Dear colleague,

Your indium bump on glass has two current limits: $I_m$, at which the steady solid reaches its melting temperature, and $I_r$, at which the solid's linear resistance law, extrapolated past melting, ceases to give a steady temperature. How does each limit respond to the following changes, made one at a time?

\begin{itemize}
\item[(a)] A less conductive glass multiplies the thermal resistance by $f=1.5$.
\item[(b)] The surroundings are warmed by $\delta=40$ K.
\item[(c)] Joint, leads and glass all shrink to $s=0.5$ of their linear size.
\end{itemize}

\textbf{Model.} The heated path (bump and leads) has one temperature $T$, heat capacity $C$ and constant current $I$. All its heat leaves through a constant thermal resistance $R_{th}$ to surroundings at $T_s$. With $\theta=T-T_s$, its electrical resistance is $R_0(1+\alpha\theta)$ up to melting, where $\alpha>0$ and both $R_0$ and $\alpha$ refer to $T_s$. Then
\begin{equation}
C\frac{d\theta}{dt}=I^2R_0(1+\alpha\theta)-\frac{\theta}{R_{th}} .
\end{equation}
With this linear law extrapolated past melting, setting the left side to zero gives
\begin{equation}
\theta=\frac{I^2R_0R_{th}}{1-\alpha I^2R_0R_{th}},\qquad
I<I_r=\frac{1}{\sqrt{\alpha R_0R_{th}}} .
\end{equation}
For $I\ge I_r$, generation grows with $\theta$ at least as fast as removal. The net heating power is then at least $I^2R_0$, and the solid warms until it melts. Inserting $\theta_m=T_m-T_s$, with $T_m$ the melting temperature, gives
\begin{equation}
I_m=\sqrt{\frac{\theta_m}{R_0R_{th}(1+\alpha\theta_m)}}
=I_r\sqrt{\frac{\alpha\theta_m}{1+\alpha\theta_m}}<I_r .
\end{equation}
A slow current ramp from zero therefore reaches $I_m$ before $I_r$.

\textbf{Reasoning first.}

(a) Each degree of rise now removes less heat, so both limits fall. Since $R_{th}$ enters both as $R_{th}^{-1/2}$, they fall by the same factor.

(b) Runaway compares two slopes: heat generated per degree and heat removed per degree. Warming the surroundings changes neither, so $I_r$ stays put. The resistance at $T_m$ is also unchanged, but less heat can leave at that temperature, so $I_m$ falls.

(c) With size-independent conductivities and no interface resistances, $R_0$ and $R_{th}$ both scale as $1/s$. Both limits therefore scale as $s$. The cross-section scales as $s^2$, so the limiting current densities rise as $1/s$.

\textbf{Then calculation.} For (b), the constants referred to the warmer surroundings are
\begin{equation}
R_0'=R_0(1+\alpha\delta),\qquad \alpha'=\frac{\alpha}{1+\alpha\delta},
\end{equation}
so $\alpha'R_0'=\alpha R_0$, which confirms the fixed $I_r$. The new limits are
\begin{equation}
\begin{aligned}
\text{(a)}\quad & I_r'=I_r/\sqrt f, & I_m'&=I_m/\sqrt f,\\
\text{(b)}\quad & I_r'=I_r, & I_m'&=I_m\sqrt{1-\delta/\theta_m},\\
\text{(c)}\quad & I_r'=sI_r, & I_m'&=sI_m .
\end{aligned}
\end{equation}

Take a model joint with assumed values $R_0=0.05\,\Omega$, $R_{th}=400$ K/W, $\alpha=0.004\ \mathrm{K}^{-1}$ and $T_m=430$ K, in surroundings at $T_s=300$ K:

\begin{center}
\begin{tabular}{lccc}
Case & $I_r$ (A) & $I_m$ (A) & Change of $I_m$ (\%)\\
\hline
Original & 3.54 & 2.07 & 0\\
(a) Poorer glass & 2.89 & 1.69 & −18.4\\
(b) Warmer surroundings & 3.54 & 1.72 & −16.8\\
(c) Smaller joint & 1.77 & 1.03 & −50
\end{tabular}
\end{center}

Of the three changes, (b) is the one that separates the limits: it lowers the melting current and leaves the runaway current where it was.

The warming $\delta$ of the surroundings is varied in the figure, while $R_{th}=400$ K/W, $T_m=430$ K and the resistance law, with $R_0=0.05\,\Omega$ and $\alpha=0.004\ \mathrm{K}^{-1}$ referred to the original 300 K, are held fixed. The runaway limit stays level, while the melting limit falls ever more steeply, so the gap between them widens.

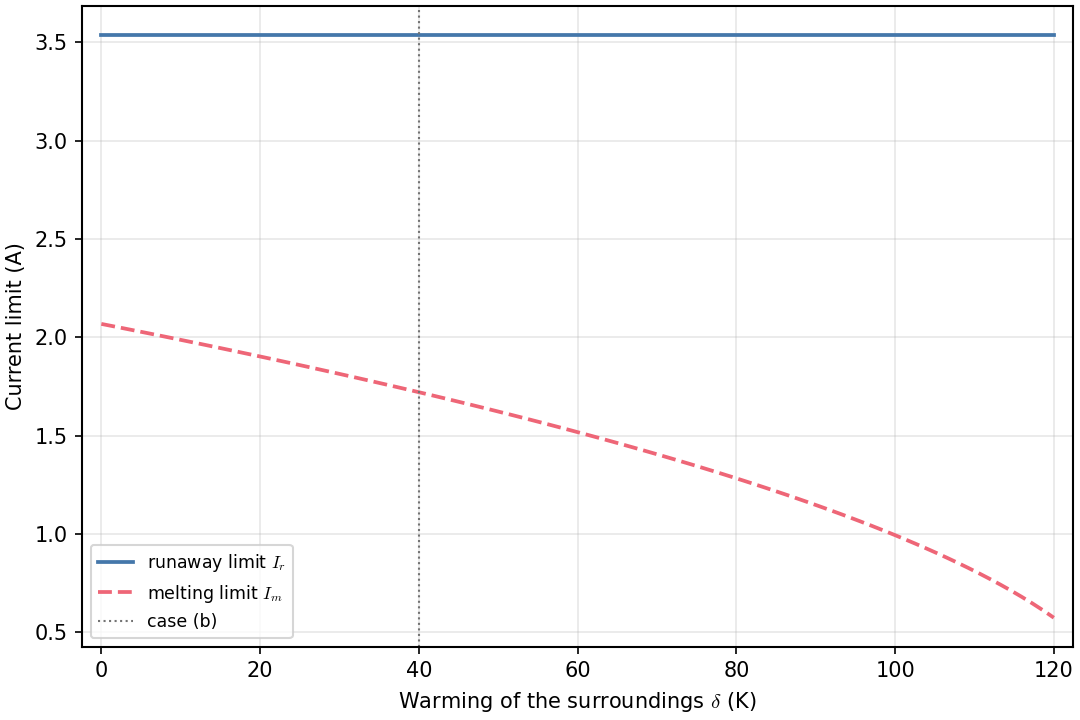

